# Appendix: Confinement width at the LaAlO₃/SrTiO₃ interface from the moments of the triangular well

The moments of position in a triangular well obey a three-term recurrence that expresses them through the energy of the state. This appendix derives the recurrence and its virial consequences and then applies them in reverse: the mass, the field, the position of the wall and the confinement width of a model interface are inferred from a subband spacing and from the centroids and widths of two subband densities. The errors of the data are carried through to each result.

## A.1 Model and data

Let $x$ be the distance from the nominal interface plane, counted positive into SrTiO₃. The model of the electron layer rests on three premises.

1. An electron of charge $-e$ moves in a single parabolic band with a constant mass $m$ along $x$. The motion parallel to the interface separates, and energies refer to zero parallel wave vector.
2. The LaAlO₃ side is represented by an impenetrable wall at $x=w$, which need not coincide with the nominal plane.
3. For $x>w$ there is a uniform electric field $F>0$ along $+x$. The charge of the electrons does not alter it.

The Hamiltonian is

$$H=T+V=\frac{p^2}{2m}+eF\,(x-w),\qquad x>w, \tag{1}$$

and the wave function vanishes at the wall. The bound states $n=1,2,\dots$ have energies $E_n$, centroids $d_n=\langle x\rangle_n$, root-mean-square widths $\sigma_n=\langle(x-d_n)^2\rangle_n^{1/2}$ and third central moments $\mu_n=\langle(x-d_n)^3\rangle_n$. By the confinement width we mean $\sigma_1$.

The following data are made for this exercise. They have the form in which a calculation of subband energies and depth profiles would yield them, and they are rounded accordingly.

| Datum | Symbol | Value | Standard error |
|---|---|---|---|
| Subband spacing | $E_{21}=E_2-E_1$ | 32 meV | $s_E=$ 2 meV |
| Centroid, first subband | $d_1$ | 2.65 nm | $s_d=$ 0.10 nm |
| Centroid, second subband | $d_2$ | 4.35 nm | $s_d=$ 0.10 nm |
| Width, first subband | $\sigma_1$ | 1.10 nm | $s_{\sigma1}=$ 0.04 nm |
| Width, second subband | $\sigma_2$ | 1.82 nm | $s_{\sigma2}=$ 0.06 nm |
| Third central moment, first subband | $\mu_1$ | 0.85 nm³ | $s_\mu=$ 0.15 nm³ |

The errors are taken to be independent and Gaussian, with zero mean and the listed standard deviations, rounding included. The unknowns are $m$, $F$ and $w$. The first five data will determine them, and the sixth is held back to test the result. All inferred values belong to the model and to these made data.

## A.2 Scales and eigenstates

Define a length $l$, an energy $U$ and a reduced coordinate $\xi$ by

$$l=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad U=eFl=\frac{\hbar^2}{2ml^2},\qquad \xi=\frac{x-w}{l}. \tag{2}$$

With $E=zU$, and with primes for derivatives with respect to $\xi$, the Schrödinger equation becomes

$$\psi''=Q\,\psi,\qquad Q=\xi-z,\qquad \psi(0)=0. \tag{3}$$

The solution that decays at large $\xi$ is proportional to the Airy function $\mathrm{Ai}(\xi-z)$. The condition at the wall requires $-z$ to be one of its zeros $a_n<0$, so that

$$E_n=z_nU,\qquad z_n=|a_n|, \tag{4}$$

with $z_1=$ 2.3381 and $z_2=$ 4.0879. We take $\psi$ real and normalised by $\int_0^\infty\psi^2\,d\xi=1$, and write $M_k=\langle\xi^k\rangle$ for its moments. The index $n$ is dropped where a formula holds for each state.

## A.3 The moment recurrence

Let $Q$ be for the moment any real polynomial for which $\psi''=Q\psi$ has a normalised solution that vanishes at the wall and decays, with its derivatives, faster than any power of $\xi$. The density $\rho=\psi^2$ has the derivatives $\rho'=2\psi\psi'$ and $\rho''=2\psi'^2+2Q\rho$. One more differentiation, with $4\psi'\psi''=2Q\rho'$, gives a linear equation for the density:

$$\rho'''=4Q\rho'+2Q'\rho. \tag{5}$$

At the wall $\rho(0)=\rho'(0)=0$ and $\rho''(0)=2\psi'(0)^2$. Multiply (5) by $\xi^k$, with $k$ a non-negative integer, and integrate over the half line. On the left, three integrations by parts produce boundary terms in $\xi^k\rho''$, $k\xi^{k-1}\rho'$ and $k(k-1)\xi^{k-2}\rho$. All of them vanish at infinity. At the wall the second and third vanish, and the first survives for $k=0$. Hence

$$\int_0^\infty\xi^k\rho'''\,d\xi=-2\psi'(0)^2\,\delta_{k0}-k(k-1)(k-2)\,M_{k-3},$$

where a term with a vanishing coefficient is understood to be absent. On the right, one integration by parts gives

$$\int_0^\infty\xi^k\,(4Q\rho'+2Q'\rho)\,d\xi=-4k\,\langle\xi^{k-1}Q\rangle-2\,\langle\xi^kQ'\rangle .$$

Equating the two sides,

$$2k\,\langle\xi^{k-1}Q\rangle+\langle\xi^kQ'\rangle=\tfrac12k(k-1)(k-2)\,M_{k-3}+\psi'(0)^2\,\delta_{k0}. \tag{6}$$

Now put $Q=\xi-z$. The case $k=0$ reads $\psi'(0)^2=1$ and fixes the normalisation, $\psi_n=\mathrm{Ai}(\xi-z_n)/\mathrm{Ai}'(-z_n)$. For $k\ge1$, equation (6) is the recurrence

$$(2k+1)\,M_k=2kz\,M_{k-1}+\tfrac12k(k-1)(k-2)\,M_{k-3}. \tag{7}$$

It starts from $M_0=1$. The cases $k=1,2,3$ are $3M_1=2z$, $5M_2=4zM_1$ and $7M_3=6zM_2+3$, and therefore

$$M_1=\frac{2z}{3},\qquad M_2=\frac{8z^2}{15},\qquad M_3=\frac{16z^3}{35}+\frac37. \tag{8}$$

The second and third central moments follow as

$$M_2-M_1^2=\frac{4z^2}{45},\qquad M_3-3M_1M_2+2M_1^3=\frac37-\frac{16z^3}{945}. \tag{9}$$

## A.4 Virial results and the uncertainty product

The mean potential energy is $UM_1$, and the mean kinetic energy is the remainder of $E=zU$:

$$\langle V\rangle=\tfrac23E,\qquad \langle T\rangle=\tfrac13E. \tag{10}$$

The case $k=1$ of the recurrence is thus the virial theorem $2\langle T\rangle=\langle V\rangle$ for a linear potential. The wall adds no term to it, since the boundary term of (6) is absent for $k=1$.

The mean momentum is proportional to $\int\psi\psi'\,d\xi$, which is zero because $\psi$ vanishes at both ends. The momentum spread therefore obeys $(\Delta p)^2=2m\langle T\rangle=\hbar^2z/(3l^2)$. With $\Delta x=\sigma=2zl/\sqrt{45}$ from (9),

$$\Delta x\,\Delta p=\hbar\left(\frac{4z^3}{135}\right)^{1/2}. \tag{11}$$

The product is independent of $m$, $F$ and $w$. It grows with $z$, and its smallest value, 0.615 $\hbar$ in the ground state, lies above the Heisenberg bound $\hbar/2$.

## A.5 Inversion

Restoring the units in (4), (8) and (9) gives the forward relations

$$E_{21}=(z_2-z_1)\,U,\qquad d_n=w+A_nl,\qquad \sigma_n=B_nl,\qquad \mu_n=C_nl^3, \tag{12}$$

with the coefficients

$$A_n=\frac{2z_n}{3},\qquad B_n=\frac{2z_n}{\sqrt{45}},\qquad C_n=\frac37-\frac{16z_n^3}{945}.$$

Their values are $A_1=$ 1.559, $A_2=$ 2.725, $B_1=$ 0.6971, $B_2=$ 1.219 and $C_1=$ 0.2122.

By (2), the spacing depends on the mass and the field through $U\propto(F^2/m)^{1/3}$, and the lengths depend on them through $l\propto(mF)^{-1/3}$. Energies therefore fix $F^2/m$ and lengths fix $mF$, and data of both kinds are needed to separate the two parameters. Once $U$ and $l$ are known,

$$m=\frac{\hbar^2}{2Ul^2},\qquad F=\frac{U}{el}. \tag{13}$$

The first five data are linear in $U$, $l$ and $w$, so we fit these three quantities. For independent Gaussian errors the likelihood is greatest where $\chi^2$, the sum of the squared residuals divided by their variances, is least.

The two centroids are conveniently replaced by their difference $d_2-d_1$ and their mean $\bar d=(d_1+d_2)/2$. These have variances $2s_d^2$ and $s_d^2/2$, and they are uncorrelated because $d_1$ and $d_2$ have equal variances. The wall position cancels from the difference. The data then contain three independent estimates of $l$,

$$l_1=\frac{\sigma_1}{B_1},\qquad l_2=\frac{\sigma_2}{B_2},\qquad l_3=\frac{d_2-d_1}{A_2-A_1}, \tag{14}$$

with standard errors $s_1=s_{\sigma1}/B_1$, $s_2=s_{\sigma2}/B_2$ and $s_3=\sqrt2\,s_d/(A_2-A_1)$. With $\bar A=(A_1+A_2)/2$,

$$\chi^2=\frac{[E_{21}-(z_2-z_1)U]^2}{s_E^2}+\frac{2\,(\bar d-w-\bar Al)^2}{s_d^2}+\sum_{i=1}^3\frac{(l_i-l)^2}{s_i^2}. \tag{15}$$

For any $l$, the first two terms can be brought to zero by the choice of $U$ and $w$. Setting the derivative of the last term to zero then gives the estimates, marked by hats:

$$\hat U=\frac{E_{21}}{z_2-z_1},\qquad \hat l=\sum_{i=1}^3f_il_i,\qquad \hat w=\bar d-\bar A\,\hat l,\qquad f_i=\frac{s_i^{-2}}{\sum_js_j^{-2}}. \tag{16}$$

The three contributions to $\hat l$ are as follows.

| Source | $l_i$ (nm) | $s_i$ (nm) | Weight $f_i$ |
|---|---|---|---|
| Width of the first subband | 1.578 | 0.057 | 0.387 |
| Width of the second subband | 1.493 | 0.049 | 0.526 |
| Difference of the centroids | 1.457 | 0.121 | 0.087 |

They give $\hat l=$ 1.523 nm and $\hat w=$ 0.24 nm, and the spacing gives $\hat U=$ 18.3 meV. By (13) the mass is 0.90 $m_e$, where $m_e$ is the free-electron mass, and the field is 12.0 mV/nm.

## A.6 Propagation of the errors

**The linear parameters.** The estimates (16) are linear in the data, so their variances follow without an expansion. An error $\delta l_i$ changes $\hat l$ by $f_i\,\delta l_i$, and the variances of independent terms add:

$$s_l^2=\sum_if_i^2s_i^2=\Big(\sum_is_i^{-2}\Big)^{-1},\qquad s_U=\frac{s_E}{z_2-z_1},\qquad s_w^2=\frac{s_d^2}{2}+\bar A^2s_l^2. \tag{17}$$

The last formula uses the independence of $\bar d$ and $\hat l$. The values are $s_l=$ 0.036 nm, $s_U=$ 1.1 meV and $s_w=$ 0.10 nm.

The estimate $\hat U$ shares no datum with $\hat l$ or $\hat w$ and is independent of both. The latter two have the covariance $-\bar As_l^2$, which corresponds to a correlation coefficient of -0.73: for given centroids, a larger length scale moves the inferred wall towards LaAlO₃.

**Products of powers.** The mass, the field and the energies, spreads and distances from the wall all have the form $Y\propto U^\alpha l^\beta$, with a prefactor that is free of error. To first order in the errors,

$$\frac{\delta Y}{Y}=\alpha\,\frac{\delta U}{U}+\beta\,\frac{\delta l}{l}.$$

Let $r_U=s_U/\hat U$ and $r_l=s_l/\hat l$ be the relative standard errors, here 6.25 % and 2.34 %. For a second quantity $\tilde Y\propto U^{\tilde\alpha}l^{\tilde\beta}$, multiply the two expansions and average over the errors. The cross terms vanish by independence, which leaves

$$\operatorname{cov}(\ln Y,\ln\tilde Y)=\alpha\tilde\alpha\,r_U^2+\beta\tilde\beta\,r_l^2. \tag{18}$$

According to (13), the exponents $(\alpha,\beta)$ are $(-1,-2)$ for the mass and $(1,-1)$ for the field. Therefore

$$r_m^2=r_U^2+4r_l^2,\qquad r_F^2=r_U^2+r_l^2,\qquad \operatorname{cov}(\ln m,\ln F)=2r_l^2-r_U^2. \tag{19}$$

An error in the spacing moves $m$ and $F$ in opposite directions, and an error in the length scale moves them in the same direction. The first effect prevails when $r_U>\sqrt2\,r_l$. This is the case here, and the correlation coefficient is -0.54. The covariance has to be kept when $m$ and $F$ are used together. For example, the relative variance of $mF$ is $r_m^2+r_F^2+2(2r_l^2-r_U^2)=9r_l^2$, as $mF\propto l^{-3}$ requires.

How closely do the spacing and the lengths together fix the mass and the field? The plot shows $F$ against $m$ at fixed $U=\hat U=$ 18.3 meV (rising, $F^2/m$ constant) and at fixed $l=\hat l=$ 1.523 nm (falling, $mF$ constant), each flanked by the curves for one standard error on either side. The central curves cross at $m=$ 0.90 $m_e$ and $F=$ 12.0 mV/nm, and the overlap of the two bands is elongated along the falling curves, which reflects the negative correlation.

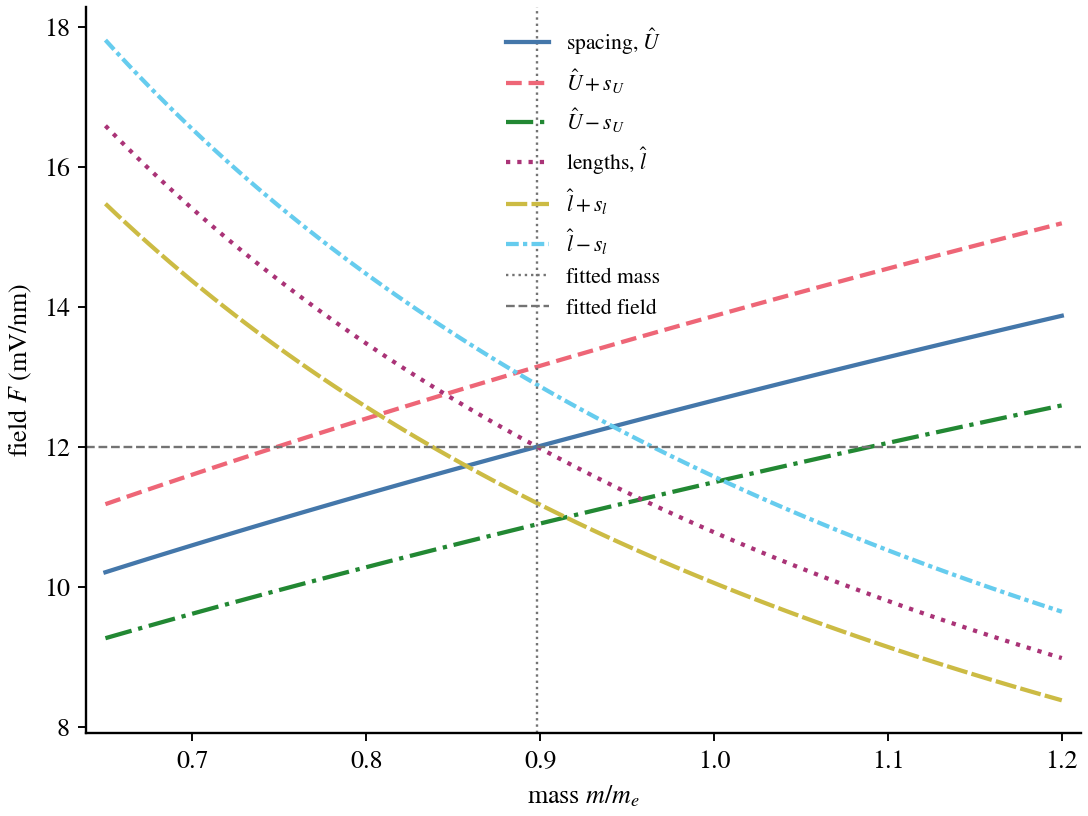

Equations (10), (12), (13) and (18) give the following results.

| Inferred quantity | $\alpha$ | $\beta$ | Value | Relative standard error (%) |
|---|---|---|---|---|
| Mass $m/m_e$ | −1 | −2 | 0.90 | 7.8 |
| Field $F$ | 1 | −1 | 12.0 mV/nm | 6.7 |
| Ground-state energy $E_1$ | 1 | 0 | 42.8 meV | 6.2 |
| Kinetic energy $\langle T\rangle_1$ | 1 | 0 | 14.3 meV | 6.2 |
| Mean distance from the wall $d_1-w$ | 0 | 1 | 2.37 nm | 2.3 |
| Confinement width $\sigma_1$ | 0 | 1 | 1.06 nm | 2.3 |
| Momentum spread $\Delta p_1/\hbar$ | 0 | −1 | 0.580 nm⁻¹ | 2.3 |

The fitted confinement width has a standard error of 0.025 nm. This is smaller than that of the datum $\sigma_1$, because the model brings $\sigma_2$ and $d_2-d_1$ to bear on the same length. The errors of the width and of the momentum spread cancel in their product, in agreement with (11).

The spacing contributes 64 % of the variance of the mass and 88 % of that of the field. Halving $s_E$ would lower their relative errors to 5.6 % and 3.9 %, and would leave the confinement width and its error unchanged.

**Errors common to several data.** A displacement of the reference plane adds the same constant to $d_1$ and $d_2$. By (14) and (16) it passes entirely into $\hat w$ and leaves the mass, the field and the width unchanged. This protection comes from fitting the wall position. If one imposed $w=0$ and took $l=d_1/A_1=$ 1.70 nm, the mass would come out lower by 20 % and the field by 10 %.

A calibration error that multiplies all lengths by $1+\kappa$ multiplies $\hat l$ by the same factor. To first order it changes the mass by the fraction $-2\kappa$ and the field by $-\kappa$. Data that satisfy (12) still satisfy it after this rescaling, so the residuals cannot reveal $\kappa$.

**Conversion to lattice constants and sheet charge.** Let the data refer to room temperature. The compiled room-temperature values for SrTiO₃ are the lattice constant 3.905 Å (listed by Zhang 2017) and the static dielectric constant $\varepsilon_r=$ 310 (listed by Hong 2013); both are treated as free of error. The confinement width is then 2.72 ± 0.06 lattice constants, and the centroid lies 6.08 ± 0.14 lattice constants from the wall.

Suppose in addition that the medium responds linearly with this dielectric constant, and that the field comes from a positive sheet charge $eN_s$ at the wall, with no field behind it. Gauss's law gives $N_s=\varepsilon_0\varepsilon_rF/e=$ 2.1 × 10¹³ cm⁻², with the relative error $r_F$.

## A.7 Two tests of the model

Five data and three linear parameters leave two degrees of freedom. They express the requirement that the three estimates (14) agree, that is,

$$\frac{\sigma_2}{\sigma_1}=\frac{z_2}{z_1},\qquad \frac{d_2-d_1}{\sigma_2-\sigma_1}=\sqrt5. \tag{20}$$

The data give 1.65 and 2.36 for these ratios, and the model gives 1.75 and 2.24. The minimum of (15) is $\chi^2_{\min}=$ 1.58. If the model and the error premises hold, this quantity follows the chi-squared distribution with two degrees of freedom, and a value at least as large occurs with probability $\exp(-\chi^2_{\min}/2)=$ 0.45. The residuals give no ground to reject the model.

The third central moment, which did not enter the fit, tests the case $k=3$ of the recurrence. The prediction is $C_1\hat l^3=$ 0.75 nm³, with a standard error of $3r_lC_1\hat l^3=$ 0.05 nm³. Its positive sign is due to the constant $3/7$, which comes from the last term of (7); the other term of $C_1$ is negative. Datum and prediction are independent, so their variances add. Their difference amounts to 0.63 of the combined standard error, and the two agree within it.

## A.8 Bias from a non-uniform field

Relation (6) also determines how a departure from the third premise affects the inferred parameters. Let the potential energy be $U(\xi+\lambda\xi^2)$ with $\lambda\ge0$, where $U$ and $l$ are now defined by the field $F$ at the wall. The local field is $F(1+2\lambda\xi)$. With the reduced eigenvalue $\eta$, we have $Q=\xi+\lambda\xi^2-\eta$, and (6) becomes, for $k\ge1$,

$$(2k+1)M_k+(2k+2)\lambda M_{k+1}=2k\eta M_{k-1}+\tfrac12k(k-1)(k-2)M_{k-3}. \tag{21}$$

We work to first order in $\lambda$ and denote derivatives with respect to $\lambda$ at $\lambda=0$ by dots. The Hellmann–Feynman theorem gives $\dot\eta=M_2$. Differentiating (21) for $k=1$ and $k=2$ yields

$$3\dot M_1+4M_2=2M_2,\qquad 5\dot M_2+6M_3=4M_2M_1+4z\dot M_1,$$

in which the undotted moments are those of (8). The first equation gives $\dot M_1$. Since $M_1=2z/3$, the right side of the second then vanishes, and

$$\dot M_1=-\tfrac23M_2,\qquad \dot M_2=-\tfrac65M_3. \tag{22}$$

The reduced variance changes at the rate $\dot M_2-2M_1\dot M_1$. Dividing by twice the variance in (9) shows that $\sigma_n$ is multiplied by $1-\lambda g_n$. Likewise $\dot M_1=-16z^2/45$ multiplies $d_2-d_1$ by $1-\lambda g_3$, and $\dot\eta=8z^2/15$ multiplies $E_{21}$ by $1+\lambda g_3$. The coefficients are

$$g_n=\frac{44z_n}{105}+\frac{81}{28z_n^2}\quad(n=1,2),\qquad g_3=\frac{8\,(z_1+z_2)}{15}. \tag{23}$$

If error-free data from this well are analysed with (16) and the same weights, the results are $\hat l=l(1-\lambda\bar g)$ and $\hat U=U(1+\lambda g_3)$, where $\bar g=\sum_if_ig_i=$ 1.87 and $g_3=$ 3.43. Equation (13) then gives

$$\frac{\hat m}{m}=1+(2\bar g-g_3)\lambda,\qquad \frac{\hat F}{F}=1+(\bar g+g_3)\lambda. \tag{24}$$

The two coefficients of $\lambda$ are 0.32 and 5.3. With the present weights the shifts of $\hat U$ and $\hat l$ largely cancel in the mass, whose relative bias is less than a tenth of that of the field.

For an assumed curvature $\lambda=$ 0.01 of the model well, the first-order biases are 0.32 % in the mass and 5.3 % in the field. The same curvature produces in error-free data a minimum $\chi^2$ of $\lambda^2l^2\sum_i(g_i-\bar g)^2/s_i^2=$ 0.047, evaluated with $l=\hat l$. This is less than a tenth of the mean value 2 that the random errors produce, so the fit can be acceptable while $\hat F$ differs from the field at the wall. Comparison of (24) with the local field $F(1+2\lambda\xi)$ identifies what has been inferred: to first order in $\lambda$, $\hat F$ is the field at $\xi=(\bar g+g_3)/2$, which lies 4.0 nm from the wall.